\section*{Mean values of $1/r$ and $1/r^2$ in one-electron atoms}

\subsection*{Premises and result}

A nonrelativistic electron moves in the Coulomb field of a fixed point nucleus of charge number $Z>0$. The Hamiltonian contains no spin terms and no external field. Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are measured in Bohr radii, $a_0=0.05292$ nm, and energies in hartrees, $E_h=27.21$ eV. The zero of energy is that of an electron at rest at infinite distance.

A bound state has the wave function $\psi=u(r)Y_{lm}(\theta,\varphi)/r$, with a normalised spherical harmonic $Y_{lm}$ and a real radial function $u$ that obeys
\begin{equation}\label{eq:radial}
Hu=Eu,\qquad H=T+V,\qquad
T=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2},\qquad V=-\frac{Z}{r},
\end{equation}
with $E<0$. The kinetic energy $T$ includes the centrifugal term. A prime denotes $d/dr$, and mean values are defined by
\begin{equation}\label{eq:mean}
\langle A\rangle=\int_0^\infty u\,Au\,dr,\qquad \int_0^\infty u^2\,dr=1 .
\end{equation}

\textbf{Result.} The bound states are labelled by $l$ and by the radial quantum number $n_r=0,1,2,\dots$, and their energies are
\begin{equation}\label{eq:energy}
E=-\frac{Z^2}{2n^2},\qquad n=n_r+l+1 .
\end{equation}
In each of these states
\begin{equation}\label{eq:moments}
\left\langle\frac1r\right\rangle=\frac{Z}{n^2},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3\,(l+\frac12)},
\end{equation}
and the energy divides into kinetic and potential parts according to
\begin{equation}\label{eq:virial}
\langle T\rangle=-E,\qquad \langle V\rangle=2E .
\end{equation}

The proof treats $Z$ and $l$ as continuous parameters of the radial equation. For this purpose Eq.~\eqref{eq:radial} is taken for every real $l>-\frac12$, with the boundary condition that $u/r^{l+1}$ has a finite limit as $r\to0$. For the physical values $l=0,1,2,\dots$ this condition selects the solution for which $\psi$ is finite at the nucleus. All these values, $l=0$ included, lie in the interior of the range, so derivatives with respect to $l$ can be taken at each of them.

\subsection*{Problem 1. The spectrum for continuous $l$}

Show that Eq.~\eqref{eq:energy} holds for every real $l>-\frac12$, and that the normalised radial functions are
\begin{equation}\label{eq:u}
u=\left[\frac{Z\,n_r!}{n^2\,\Gamma(n_r+2l+2)}\right]^{1/2}
x^{l+1}e^{-x/2}L_{n_r}^{2l+1}(x),\qquad x=\frac{2Zr}{n},
\end{equation}
where $L_k^{\alpha}$ is the generalised Laguerre polynomial of degree $k$, in the convention $L_0^\alpha=1$, $L_1^\alpha=\alpha+1-x$.

\textbf{Solution.} Write $E=-\kappa^2/2$ with $\kappa>0$, and put $u=r^{l+1}e^{-\kappa r}w(x)$ with $x=2\kappa r$. Substitution in Eq.~\eqref{eq:radial} cancels the terms in $1/r^2$ and the constant terms, and leaves Kummer's equation,
\begin{equation}\label{eq:kummer}
x\frac{d^2w}{dx^2}+(b-x)\frac{dw}{dx}-aw=0,\qquad
a=l+1-\frac Z\kappa,\qquad b=2l+2 .
\end{equation}
Since $b>1$, one solution diverges at the origin as $x^{1-b}$ and violates the boundary condition. The solution that remains finite is the confluent hypergeometric function ${}_1F_1(a;b;x)$. Unless $a$ is zero or a negative integer, it grows at large $x$ as $e^x x^{a-b}\,\Gamma(b)/\Gamma(a)$, and $u$ cannot be normalised. Hence $a=-n_r$, which gives $\kappa=Z/(n_r+l+1)$ and proves Eq.~\eqref{eq:energy}. No step required $l$ to be an integer.

For $a=-n_r$ the series terminates and is proportional to $L_{n_r}^{2l+1}(x)$. The Laguerre integral
\begin{equation}\label{eq:norm}
\int_0^\infty x^{2l+2}e^{-x}\left[L_{n_r}^{2l+1}(x)\right]^2dx
=\frac{2n\,\Gamma(n_r+2l+2)}{n_r!},
\end{equation}
together with $dr=n\,dx/(2Z)$, fixes the prefactor in Eq.~\eqref{eq:u}. The radial function therefore has the form
\begin{equation}\label{eq:form}
u=r^{l+1}f(r),
\end{equation}
where $f$ is a polynomial in $r$ multiplied by $e^{-Zr/n}$. At fixed $n_r$ the coefficients of the polynomial and the decay constant are smooth functions of $Z$ and $l$.

\subsection*{Problem 2. The Hellmann--Feynman theorem for the radial equation}

(a) Let $v=r^{l+1}g(r)+C\,u\ln r$, where $C$ is a constant and $g$ is a polynomial multiplied by $e^{-Zr/n}$. Show that
\begin{equation}\label{eq:lemma}
\int_0^\infty u\,(H-E)\,v\,dr=0 .
\end{equation}
(b) Deduce that, for $\lambda=Z$ and for $\lambda=l$, with $n_r$ and the other parameter held fixed,
\begin{equation}\label{eq:hf}
\frac{\partial E}{\partial\lambda}=\left\langle\frac{\partial H}{\partial\lambda}\right\rangle .
\end{equation}

\textbf{Solution.} (a) Subtract $v\,(H-E)\,u=0$ from the integrand. The terms that act by multiplication cancel, and the second derivatives combine into a total derivative:
\begin{equation}\label{eq:green}
u\,(H-E)\,v=-\frac12\,(uv''-u''v)=-\frac12\,W',\qquad W=uv'-u'v .
\end{equation}
The integral is thus fixed by the values of $W$ at the two ends. Inserting Eq.~\eqref{eq:form} and the given form of $v$ yields
\begin{equation}\label{eq:wronskian}
W=C\,r^{2l+1}f^2+r^{2l+2}\,(fg'-f'g).
\end{equation}
At infinity $W$ vanishes because of the exponential factors. At the origin $f$, $g$ and their derivatives are finite, and both powers of $r$ tend to zero because $2l+1>0$. This proves Eq.~\eqref{eq:lemma}.

(b) Differentiate $(H-E)u=0$ with respect to $\lambda$:
\begin{equation}\label{eq:diff}
(H-E)\,\frac{\partial u}{\partial\lambda}
=\left(\frac{\partial E}{\partial\lambda}-\frac{\partial H}{\partial\lambda}\right)u .
\end{equation}
By Eq.~\eqref{eq:form}, the derivatives of the radial function are
\begin{equation}\label{eq:du}
\frac{\partial u}{\partial Z}=r^{l+1}\frac{\partial f}{\partial Z},\qquad
\frac{\partial u}{\partial l}=r^{l+1}\frac{\partial f}{\partial l}+u\ln r .
\end{equation}
Both have the form required in part (a), the first with $C=0$ and the second with $C=1$. Multiply Eq.~\eqref{eq:diff} by $u$ and integrate over $r$. The left side vanishes by Eq.~\eqref{eq:lemma}, and the right side, with the normalisation of Eq.~\eqref{eq:mean}, gives Eq.~\eqref{eq:hf}.

\subsection*{Problem 3. The mean of $1/r$}

Show, by varying the nuclear charge, that $\langle1/r\rangle=Z/n^2$.

\textbf{Solution.} The charge enters $H$ through the potential energy, and $n$ does not depend on it. Equations~\eqref{eq:radial} and \eqref{eq:energy} give
\begin{equation}\label{eq:dZ}
\frac{\partial H}{\partial Z}=-\frac1r,\qquad
\frac{\partial E}{\partial Z}=-\frac{Z}{n^2}.
\end{equation}
By Eq.~\eqref{eq:hf} the mean of the first expression equals the second, which proves the first formula of Eq.~\eqref{eq:moments}. All states of a shell, that is, all states with the same $n$, consequently have the same mean of $1/r$.

\subsection*{Problem 4. The virial theorem}

Show, by a change of length scale, that $2\langle T\rangle+\langle V\rangle=0$. Deduce Eq.~\eqref{eq:virial}, and obtain $\langle1/r\rangle$ a second time.

\textbf{Solution.} For $s>0$ the function $u_s(r)=s^{1/2}u(sr)$ is normalised. Both terms of $T$ scale as an inverse squared length, and $V$ scales as an inverse length. Changing the integration variable to $sr$ therefore gives
\begin{equation}\label{eq:scale}
G(s)=\int_0^\infty u_s\,(H-E)\,u_s\,dr=s^2\langle T\rangle+s\langle V\rangle-E ,
\end{equation}
where the mean values refer to the unscaled state. The derivative of $u_s$ with respect to $s$ at $s=1$ is
\begin{equation}\label{eq:vscale}
v=\tfrac12u+ru'=r^{l+1}\left[(l+\tfrac32)f+rf'\right],
\end{equation}
which has the form of Problem 2(a) with $C=0$. Differentiating both forms of $G$ at $s=1$ gives
\begin{equation}\label{eq:stationary}
2\langle T\rangle+\langle V\rangle
=\int_0^\infty v\,(H-E)\,u\,dr+\int_0^\infty u\,(H-E)\,v\,dr=0 .
\end{equation}
The first integral vanishes by the radial equation and the second by Eq.~\eqref{eq:lemma}. Subtracting $\langle T\rangle+\langle V\rangle=E$ leaves $\langle T\rangle=-E$, and then $\langle V\rangle=2E$. This is Eq.~\eqref{eq:virial}.

Since $\langle V\rangle=-Z\langle1/r\rangle$, it follows that $\langle1/r\rangle=-2E/Z=Z/n^2$, in agreement with Problem 3. The two routes agree because the Hellmann--Feynman theorem gives $\langle V\rangle=Z\,\partial E/\partial Z$, and this equals $2E$ for an energy proportional to $Z^2$.

\subsection*{Problem 5. The mean of $1/r^2$}

(a) Prove the second formula of Eq.~\eqref{eq:moments} by varying $l$.
(b) Confirm both formulas by direct integration for the states with $n_r=0$ and arbitrary real $l>-\frac12$.

\textbf{Solution.} (a) Along a family of solutions \eqref{eq:u} that depends continuously on $l$, the integer $n_r$ stays constant. The number $n=n_r+l+1$ therefore varies with $l$, and $\partial n/\partial l=1$. Hence
\begin{equation}\label{eq:dl}
\frac{\partial H}{\partial l}=\frac{l+\frac12}{r^2},\qquad
\frac{\partial E}{\partial l}=\frac{Z^2}{(n_r+l+1)^3}=\frac{Z^2}{n^3}.
\end{equation}
Equation~\eqref{eq:hf} now reads $(l+\frac12)\langle1/r^2\rangle=Z^2/n^3$, and division by $l+\frac12$ gives the result. The physical value of $l$ is inserted after the differentiation. For an s state the centrifugal term is zero, but its derivative with respect to $l$ is $1/(2r^2)$, so the formula holds there as well. The integrand $u^2/r^2$ behaves as $r^{2l}$ at the origin; its integral converges for $l>-\frac12$, the same range in which the boundary term \eqref{eq:wronskian} vanishes.

The mean of $1/r^2$ rises as $l$ decreases, passes smoothly through the s states at $l=0$, and diverges only as $l\to-\frac12$. The figure shows this for $Z=1$, with $n_r=0$, $1$ or $2$ held fixed along each curve, so that $n=n_r+l+1$ varies with $l$. The points mark the hydrogen states 1s and 2p on the curve $n_r=0$ and 2s on the curve $n_r=1$.

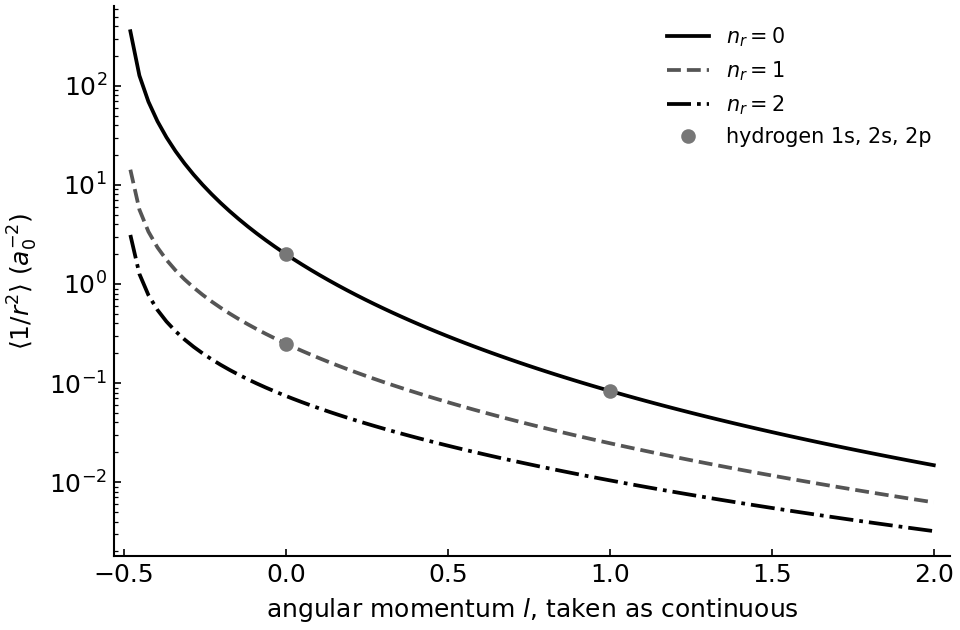

(b) For $n_r=0$ one has $n=l+1$, and $u^2$ is proportional to $r^{2l+2}e^{-2Zr/n}$. Euler's integral for the gamma function gives, for $k=1$ and $k=2$,
\begin{equation}\label{eq:nodeless}
\left\langle r^{-k}\right\rangle=\left(\frac{2Z}{n}\right)^k\frac{\Gamma(2l+3-k)}{\Gamma(2l+3)} .
\end{equation}
For $k=1$ this is $2Z/[n(2l+2)]$, and for $k=2$ it is $4Z^2/[n^2(2l+2)(2l+1)]$. With $2l+2=2n$ these expressions reduce to Eq.~\eqref{eq:moments}.

\subsection*{Problem 6. Parts of the kinetic energy and spread of $1/r$}

Write $T=T_r+T_c$, with the radial part $T_r=-\frac12\,d^2/dr^2$ and the centrifugal part $T_c=l(l+1)/(2r^2)$. Show that
\begin{equation}\label{eq:split}
\langle T_c\rangle=\frac{Z^2\,l(l+1)}{n^3(2l+1)},\qquad
\langle T_r\rangle=\frac{Z^2}{2n^2}\left[1-\frac{2l(l+1)}{n(2l+1)}\right],
\end{equation}
and that the standard deviation of $1/r$, divided by its mean, is
\begin{equation}\label{eq:spread}
\delta=\frac{\left(\langle r^{-2}\rangle-\langle r^{-1}\rangle^2\right)^{1/2}}{\langle r^{-1}\rangle}
=\left(\frac{2n_r+1}{2l+1}\right)^{1/2}.
\end{equation}

\textbf{Solution.} Multiplying $\langle1/r^2\rangle$ by $l(l+1)/2$ gives $\langle T_c\rangle$. The virial theorem fixes the total, $\langle T\rangle=Z^2/(2n^2)$, and subtraction gives $\langle T_r\rangle$. For the spread, Eq.~\eqref{eq:moments} yields
\begin{equation}\label{eq:ratio}
\delta^2=\frac{\langle r^{-2}\rangle}{\langle r^{-1}\rangle^2}-1
=\frac{n}{l+\frac12}-1=\frac{n_r+\frac12}{l+\frac12},
\end{equation}
which is Eq.~\eqref{eq:spread}. The nuclear charge has cancelled. Within a shell, raising $l$ by one lowers $n_r$ by one, so the spread of $1/r$ decreases while its mean stays the same.

\subsection*{Problem 7. Hydrogen 1s, 2s and 2p}

For hydrogen, $Z=1$, with the nucleus fixed, find $\langle1/r\rangle$, $\langle1/r^2\rangle$ and the parts of the energy in the states 1s, 2s and 2p. Check the two mean values by integration, convert the results to nanometres and electronvolts, and compare 2s with 2p.

\textbf{Solution.} The pairs $(n_r,l)$ are $(0,0)$ for 1s, $(1,0)$ for 2s and $(0,1)$ for 2p. Equations~\eqref{eq:energy}--\eqref{eq:virial}, \eqref{eq:split} and \eqref{eq:spread} give, in atomic units:
\begin{center}
\begin{tabular}{lcccccccc}
\hline
State & $E$ & $\langle1/r\rangle$ & $\langle1/r^2\rangle$ & $\langle V\rangle$ & $\langle T\rangle$ & $\langle T_r\rangle$ & $\langle T_c\rangle$ & $\delta$\\
\hline
1s & $-1/2$ & $1$ & $2$ & $-1$ & $1/2$ & $1/2$ & $0$ & $1$\\
2s & $-1/8$ & $1/4$ & $1/4$ & $-1/4$ & $1/8$ & $1/8$ & $0$ & $\sqrt3$\\
2p & $-1/8$ & $1/4$ & $1/12$ & $-1/4$ & $1/8$ & $1/24$ & $1/12$ & $1/\sqrt3$\\
\hline
\end{tabular}
\end{center}

For the check, Eq.~\eqref{eq:u} supplies the radial functions
\begin{equation}\label{eq:hydrogen}
u_{1s}=2re^{-r},\qquad
u_{2s}=\frac{r(2-r)\,e^{-r/2}}{\sqrt8},\qquad
u_{2p}=\frac{r^2e^{-r/2}}{\sqrt{24}} .
\end{equation}
Each integral is a sum of terms $\int_0^\infty r^ke^{-pr}dr=k!/p^{k+1}$, with $p=2$ for 1s and $p=1$ for the other two states:
\begin{equation}\label{eq:check}
\begin{aligned}
\langle r^{-1}\rangle_{1s}&=\frac{4\cdot1!}{2^2}=1, &
\langle r^{-2}\rangle_{1s}&=\frac{4\cdot0!}{2}=2,\\
\langle r^{-1}\rangle_{2s}&=\frac{4\cdot1!-4\cdot2!+3!}{8}=\frac14, &
\langle r^{-2}\rangle_{2s}&=\frac{4\cdot0!-4\cdot1!+2!}{8}=\frac14,\\
\langle r^{-1}\rangle_{2p}&=\frac{3!}{24}=\frac14, &
\langle r^{-2}\rangle_{2p}&=\frac{2!}{24}=\frac1{12}.
\end{aligned}
\end{equation}
All six values agree with the table.

To restore units, multiply energies by $E_h$, divide $\langle1/r\rangle$ by $a_0$, and divide $\langle1/r^2\rangle$ by $a_0^2$:
\begin{center}
\begin{tabular}{lccccc}
\hline
State & $\langle1/r\rangle$ (nm$^{-1}$) & $\langle1/r^2\rangle$ (nm$^{-2}$) & $E$ (eV) & $\langle T\rangle$ (eV) & $\langle V\rangle$ (eV)\\
\hline
1s & $18.90$ & $714.2$ & $-13.61$ & $13.61$ & $-27.21$\\
2s & $4.724$ & $89.28$ & $-3.401$ & $3.401$ & $-6.803$\\
2p & $4.724$ & $29.76$ & $-3.401$ & $3.401$ & $-6.803$\\
\hline
\end{tabular}
\end{center}

The states 2s and 2p have the same energy, so by the virial theorem they share $\langle T\rangle$, $\langle V\rangle$ and $\langle1/r\rangle$. In 2s the whole kinetic energy of $3.401$ eV is radial. In 2p one third, $1.134$ eV, is radial, and two thirds, $2.268$ eV, are centrifugal. The mean of $1/r^2$ is three times as large in 2s as in 2p, because $l+\frac12$ is $\frac12$ in the first state and $\frac32$ in the second. As the means of $1/r$ coincide, this difference lies entirely in the variance of $1/r$: the relative spread is $\delta=1.73$ in 2s and $\delta=0.577$ in 2p.